# Office hours: where a velocity-modulated droplet train becomes one drop per period

**Student:** A nozzle emits $N$ small droplets per modulation period, some slightly faster than others. I want the distance at which each period's droplets have become a single drop. My instinct says the velocity amplitude alone sets the closing speed.

**Lecturer:** Let us test that instinct against stated premises.

1. Each period $1/f$ contains $N\ge 2$ point droplets of equal mass. They move along one axis $x$, with the nozzle at $x=0$.
2. Time $t=0$ is the node of the modulation at which speed rises with release time. The release times are spaced by $1/(Nf)$ and lie symmetrically about this node:
$$s_j=\frac{2j-N-1}{2Nf},\qquad j=1,\dots,N.$$
3. Droplet $j$ leaves with speed $u_0+v_j$, where $v_j=\delta u\,\sin(2\pi f s_j)$ and $\delta u>0$. Between contacts no force acts.
4. Droplets that touch merge permanently and conserve momentum.
5. The modulation is weak. I require $\delta u<u_0/(1+2\pi)$, and I seek the leading term for $\delta u/u_0\to0$ at fixed $N$.

The coalescence length $L$ is the distance from the nozzle to the last merger within a period.

**Student:** Why call $t=0$ a converging node?

**Lecturer:** A droplet released after it has $s_j>0$ and $v_j>0$, so it is behind and faster than $u_0$. A droplet released before it is ahead and slower. Both approach the point that moves at $u_0$ from the nozzle at $t=0$. I call that point the centre.

## Free flight seen from the centre

**Lecturer:** Before any contact,
$$x_j(t)=(u_0+v_j)(t-s_j)=u_0t-u_0s_j+v_jt-v_js_j .$$
The last term is a constant displacement. Its ratio to $u_0s_j$ is $v_j/u_0$, at most $\delta u/u_0$ in magnitude. I first drop it, and call what remains the reduced motion. The position relative to the centre is then
$$\xi_j(t)=-u_0s_j+v_jt .$$

**Student:** I will want that term back. A small displacement might upset the order of the collisions.

**Lecturer:** You will get a bound on its effect. First we solve the reduced motion. For $s_j\ne0$, droplet $j$ would reach the centre at
$$\tau_j=\frac{u_0s_j}{v_j}=\frac{u_0}{2\pi f\,\delta u}\,\frac{\theta_j}{\sin\theta_j},\qquad \theta_j=2\pi f s_j .$$
All the angles satisfy $|\theta_j|<\pi$, so these times are positive.

**Student:** But the droplets near the velocity maximum are the fastest. Surely they hit slower ones before reaching the centre, and then your times are wrong.

**Lecturer:** The arrival times decide that. For $0<\theta<\pi$,
$$\frac{d}{d\theta}\frac{\sin\theta}{\theta}=\frac{\theta\cos\theta-\sin\theta}{\theta^2}.$$
The numerator vanishes at $\theta=0$ and has derivative $-\theta\sin\theta<0$, so it is negative. Thus $\sin\theta/\theta$ falls and $\theta/\sin\theta$ rises. A droplet that starts farther from the centre arrives later.

Now write the distance from the centre as
$$|\xi_j|=u_0|s_j|\left(1-\frac{t}{\tau_j}\right),\qquad 0\le t\le\tau_j .$$
Compare two droplets on the same side. The outer one has the larger $|s_j|$ and the larger $\tau_j$, so its distance stays larger until the inner one arrives. They do not touch before then.

**Student:** And when the inner one arrives, what keeps the lump at the centre?

**Lecturer:** Symmetry. Droplet $N+1-j$ has $s_{N+1-j}=-s_j$ and $v_{N+1-j}=-v_j$. The two partners arrive together with opposite momenta relative to the centre. Their merged lump is at rest there, and each later pair leaves it at rest. For odd $N$ the middle droplet has $s_j=v_j=0$ and is at the centre from the start.

The outermost pair therefore finishes the merger. For its rear member,
$$s_N=\frac{N-1}{2Nf},\qquad \theta_N=\pi-\frac{\pi}{N},\qquad v_N=\delta u\sin\frac{\pi}{N}.$$
The merger time is
$$T=\frac{u_0s_N}{v_N}=\frac{u_0(1-1/N)}{2f\,\delta u\,\sin(\pi/N)} .$$
The centre has then travelled $u_0T$, so
$$\boxed{L=\frac{u_0^2\,(1-1/N)}{2f\,\delta u\,\sin(\pi/N)}}$$

**Student:** So the closing speed that matters is $\delta u\sin(\pi/N)$, not $\delta u$.

**Lecturer:** Yes. The last droplets to arrive are released at a phase distance $\pi/N$ from the opposite node, so their velocity offsets have magnitude $\delta u\sin(\pi/N)$. For $N=2$ the two speeds coincide, and $L=u_0^2/(4f\,\delta u)$. You can check this directly: a gap $u_0/(2f)$ closes at relative speed $2\,\delta u$.

At fixed $u_0$, $f$ and $\delta u$, increasing $N$ raises $1-1/N$ and lowers $\sin(\pi/N)$. Hence $L$ grows with $N$, and
$$\lim_{N\to\infty}\frac{L}{N}=\frac{u_0^2}{2\pi f\,\delta u}.$$

## Two objections about the train

**Student:** You treated all $N$ droplets as present from $t=0$, although some had yet to leave the nozzle. Could two collide before the last one is released?

**Lecturer:** Use the full motion for this. The first contact within a period involves two neighbours. Let the later one have velocity offset $v_a$ and the earlier one $v_b$. They can meet if $v_a>v_b$. Equating their positions gives the time since the later release,
$$\Delta t=\frac{u_0+v_b}{Nf\,(v_a-v_b)} .$$
Their phases differ by $2\pi/N$, and a difference of sines is at most the difference of their angles. Thus $v_a-v_b\le2\pi\,\delta u/N$, and
$$\Delta t\ge\frac{u_0-\delta u}{2\pi f\,\delta u}>\frac1f .$$
The last inequality is premise 5. The releases of one period span less than $1/f$, so all $N$ droplets have left before the first contact among them.

**Student:** Then what about the next period? Its first droplet follows right behind our last one.

**Lecturer:** We need one fact about sums. Take the last $m$ droplets of a period. If $m\le N/2$, all their phases lie between $\pi/N$ and $\pi-\pi/N$, so each has
$$v_j\ge w,\qquad w=\delta u\sin\frac{\pi}{N}.$$
If $m>N/2$, use $\sum_jv_j=0$: their sum is minus the sum over the first $N-m$ droplets, whose offsets are at most $-w$. The sum over the last $m$ is therefore positive for $m<N$, and zero for $m=N$.

Suppose that two periods have not yet touched. The rearmost lump of the leading period consists of its last $m$ droplets for some $m$. By momentum conservation its speed is their mean, at least $u_0$. By mirror symmetry, the foremost lump of the following period moves at most at $u_0$. The gap between them is positive when the following period's first droplet is released, because all speeds are positive, and it never shrinks. The periods stay apart.

## Restoring the dropped displacement

**Student:** Now the term $-v_js_j$. With it, partners may miss their simultaneous arrival, and the lump may drift.

**Lecturer:** So we need a statement about the merger time that does not depend on the collision order. Cut the period into its last $m$ droplets and its first $N-m$, with $1\le m\le N-1$. Let $G_m(t)$ be the distance from the rear group's centre of mass forward to the front group's, computed as if every droplet flew freely. It is linear:
$$G_m(t)=G_m(0)-c_mt .$$
Here $c_m$ is the rear group's mean offset minus the front group's. By the fact about sums, one of these means has magnitude at least $w$ and the other has the opposite sign or is zero. Hence $c_m\ge w$. Define $T_m=G_m(0)/c_m$, the time at which this free gap closes.

I claim that the complete merger occurs at $\max_mT_m$.

**Student:** Free flight cannot describe colliding droplets. Why should it give the merger time?

**Lecturer:** Two inequalities prove it.

*Not later.* Suppose the droplets are not all merged at time $t$. Cut the period at a gap between two lumps. Since mergers are permanent, nothing has touched across this cut. Each group has kept its total momentum, so its centre of mass is where free flight puts it. The front group is ahead, so $G_m(t)>0$ and $t<T_m$. By time $\max_mT_m$ everything has merged.

*Not earlier.* Fix any cut. In each merger the faster lump is behind. Momentum passes forward, including inside a lump that spans the cut: a hit from behind speeds up its front part, and a slower lump ahead slows its rear part. The rear group's true centre of mass is thus never ahead of its free position, and the front group's is never behind its own. The true gap is at least $G_m(t)$. At complete merger the true gap is zero, so $G_m\le0$ and the time is at least $T_m$. This holds for every cut.

**Student:** And this covers both the reduced and the full motion?

**Lecturer:** Yes, since it uses the velocity offsets, the initial order and the merging rule, which they share. They differ in $G_m(0)$. The restored displacement $-v_js_j$ lies between $-\delta u/(2f)$ and zero, because $v_j$ and $s_j$ have the same sign and $|s_j|<1/(2f)$. Group means lie in the same interval, so $G_m(0)$ changes by at most $\delta u/(2f)$. Each $T_m$, and therefore the largest, changes by at most
$$\frac{\delta u}{2f\,w}=\frac{1}{2f\sin(\pi/N)} .$$
Divided by $T$, this is $\dfrac{N}{N-1}\dfrac{\delta u}{u_0}$.

**Student:** The place of the merger may shift too, not just its time.

**Lecturer:** The total centre of mass gives the place. Because $\sum_js_j=\sum_jv_j=0$, it is at
$$x=u_0t-\frac1N\sum_jv_js_j .$$
The constant shift is at most $\delta u/(2f)$. Dividing by $L$ and adding the timing part gives
$$\left|\frac{L_{\rm full}}{L}-1\right|\le\frac{N}{N-1}\left[\frac{\delta u}{u_0}+\left(\frac{\delta u}{u_0}\right)^2\sin\frac{\pi}{N}\right].$$
The right side tends to zero with $\delta u/u_0$ at fixed $N$. The boxed formula is the leading term, as promised.

## A tin train in numbers

**Student:** Put in a tin train with a modulation frequency of 100 kHz, a mean speed of 120 m/s and 10 microdroplets per period.

**Lecturer:** One more input is needed. I take an assumed velocity amplitude $\delta u=$ 1 m/s, so the lengths below belong to this model train. The outermost droplets approach the centre at
$$w=\delta u\sin\frac{\pi}{N}=0.309\ \text{m/s}.$$
They start 0.540 mm from it in the reduced motion. The merger time is $T=$ 1.75 ms, and
$$L=u_0T=20.97\ \text{cm}.$$

The plot below shows the distance of each mirror pair from the centre in the reduced motion, with $f=$ 100 kHz, $u_0=$ 120 m/s, $N=$ 10 and $\delta u=$ 1 m/s; a line stays at zero once its pair has merged there. The pairs arrive in order from the inside out, and no two lines cross before the inner pair arrives. Four pairs are in the lump by 0.519 ms, while the slow outermost pair needs until $T$.

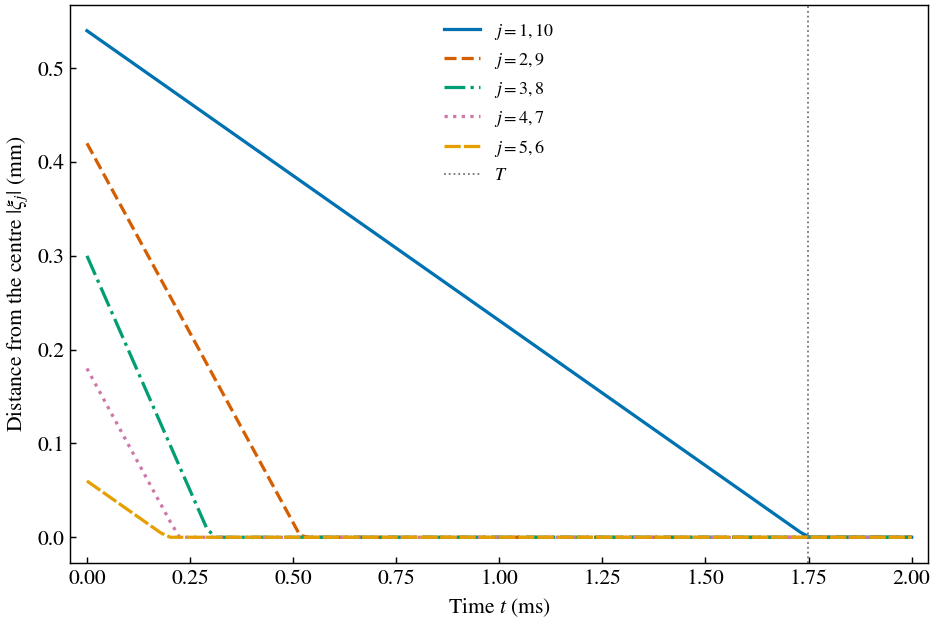

**Student:** And with the displacement restored?

**Lecturer:** The largest $T_m$ of the full motion gives $L_{\rm full}=$ 20.98 cm. The relative difference is 0.041 %, within the derived bound of 0.93 %. Beyond $L_{\rm full}$ the model train consists of one drop per period, with successive drops 1.20 mm apart.